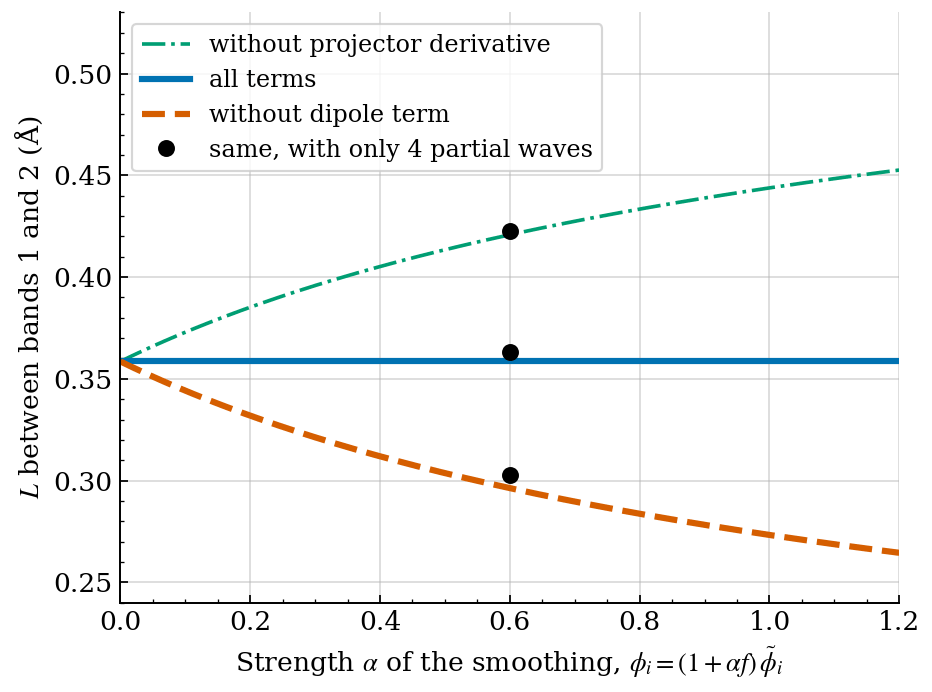

The projector augmented-wave (PAW) method replaces the rapidly varying wave function near a nucleus by a smoother one and adds corrections that restore what was removed. How much to smooth is the user's choice, so a correct result cannot depend on it. The figure tests this on a model: a one-dimensional crystal of Gaussian wells, whose bands can also be computed without any smoothing.

Inside a sphere around each atom, every true partial wave $\phi_i$ is written as $(1+\alpha f)$ times a smooth one, $\tilde\phi_i$. The function $f$ falls from 1 at the nucleus to 0 at the sphere's edge. The quantity plotted, $L$, measures how strongly a light wave $e^{iqx}$ of small wave number $q$ couples band 1 at $k$ to band 2 at $k+q$: the matrix element is $qL$ in magnitude.

Two corrections inside the sphere are proportional to $q$. With $d$ the distance from the nucleus, signed, the light wave contributes a factor $e^{iqd}\approx 1+iqd$; this gives the dipole term. The projectors, which measure how much of each partial wave a state contains, carry a phase that depends on $k$. Going from $k$ to $k+q$ brings in $e^{-iqd}\approx 1-iqd$; this gives the projector derivative.

The opposite signs are visible in the figure. At $\alpha=1.0$, measure from the blue line up to the teal curve and down to the orange one. Both distances are about 0.085 Å. Each term alone grows with the smoothing, but their sum is zero, and the blue line stays level. Divide 0.085 Å by the height of that line: forgetting one term costs nearly a quarter of the result. Towards $\alpha=0$ the same mistake becomes invisible, so a program should be tested with strong smoothing as well as weak.

The second setting is the number of partial waves. The curves belong to a complete set, the black points to only four waves. At $\alpha=0.6$ the middle point misses the blue line by roughly 0.004 Å, while the lowest point, which lacks the dipole term, lies 0.06 Å below the middle one. Here the missing term does over ten times more harm than the missing waves.

Now follow the lowest point to the orange curve, which is where completing the set takes it. It moves *away* from the blue line. More waves bring a calculation to the limit of the formula that was programmed, and if the formula lacks a term, that limit is wrong.

The exact cancellation is special to this model, where all partial waves are smoothed by the same factor. In a real atom the ratio $\phi_i/\tilde\phi_i$ differs from wave to wave, and the two terms need not add to zero. They still come from the same expansion in $q$, and must be kept or derived together.